# Reading amplitude and energy curves in fixed-phase projection

In some quantum Monte Carlo methods, an electron's spin is sampled as a continuous angle $s$. Only the harmonics $e^{ins}$ with $n=\pm1$ are physical spin states. The unphysical harmonic that enters here, $n=3$, is penalized by a spin kinetic energy that scales as $1/\mu$, where $\mu$ is a chosen spin mass.

The example is a model: one electron on a ring of radius 1 bohr, without spin-orbit coupling. The trial state is the lowest physical level of its symmetry sector, $n=1$ with energy $E_1$, plus a small amplitude $\epsilon$ of $n=-1$. Projection should remove that error. The curves give the leading order in $\epsilon$.

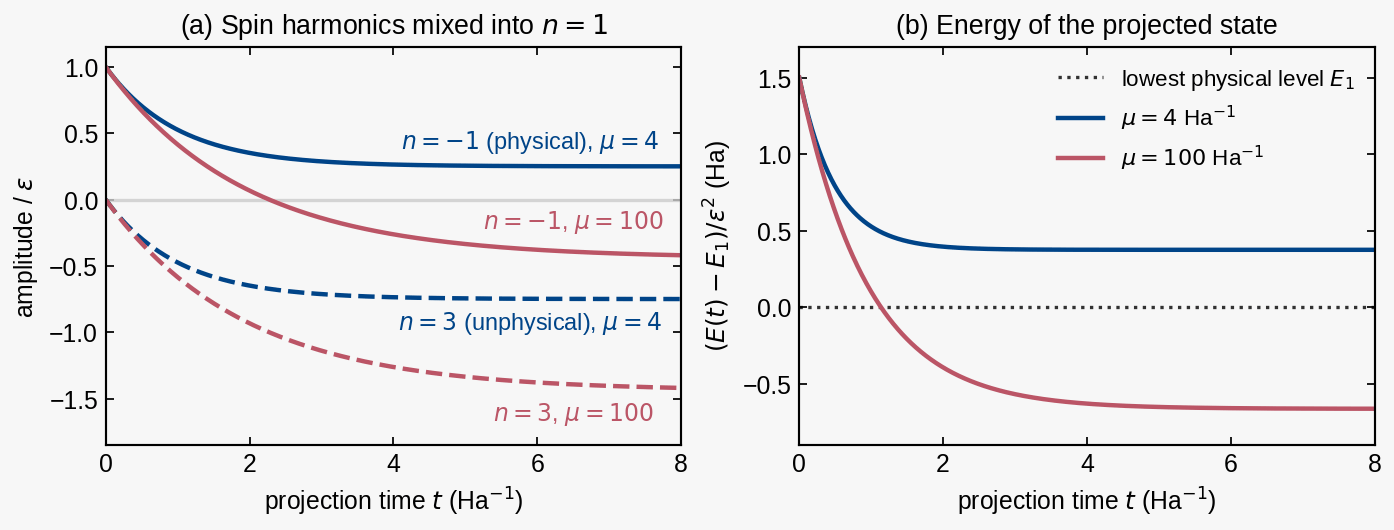

**Step 1: find the constraint.** In panel (a), choose one colour and measure the vertical distance from the dashed to the solid curve at several times. It never changes. Projection with a fixed phase can adjust only a real factor multiplying the trial state, and this factor shifts the $n=-1$ and $n=3$ amplitudes equally. Removing the physical error therefore creates an unphysical one.

**Step 2: price the physical error.** At $t=0$ the dashed curves are at zero, so the starting height in panel (b) belongs to $n=-1$ alone: 1.5 Ha for unit amplitude. Energies add as squared amplitudes:

$$\frac{E-E_1}{\epsilon^2}=1.5\,p^2+a\,q^2,$$

where $p$ and $q$ are the solid and dashed values in panel (a), and $a$, in Ha, is the energy of $n=3$ relative to $E_1$.

**Step 3: price the unphysical error.** Find the time at which the solid salmon curve crosses zero. There $p=0$ and, by step 1, $q=-1$. The salmon curve in panel (b) at that same time reads $a$ directly. Check your reading against

$$a=\frac{4}{\mu}-\frac12 .$$

The first term is the spin penalty. The second is the orbital kinetic energy that $n=1$ carries and $n=3$ lacks.

**Step 4: follow the trade to its end.** At that crossing the physical error is gone, yet the salmon energy keeps falling. By $t=8$, $p\approx-0.4$ costs about $1.5\times0.4^2\approx0.24$ Ha. Meanwhile $q^2$ has grown from 1 to about 2, which roughly doubles the gain from $n=3$ and outweighs the cost.

For blue, $a=+0.5$ Ha, so both errors cost energy. The plateau is the cheapest compromise:

$$1.5(0.25)^2+0.5(0.75)^2\approx0.38\ \text{Ha}.$$

**Step 5: read the dotted line as a test.** A curve can pass below $E_1$ only if $a<0$, which here means $\mu>8$ Ha$^{-1}$. The projected energy then no longer bounds the physical level from above. For a many-electron ground state, an unphysical level below the physical one is a warning; this one-electron example doesn't settle whether the bound then fails.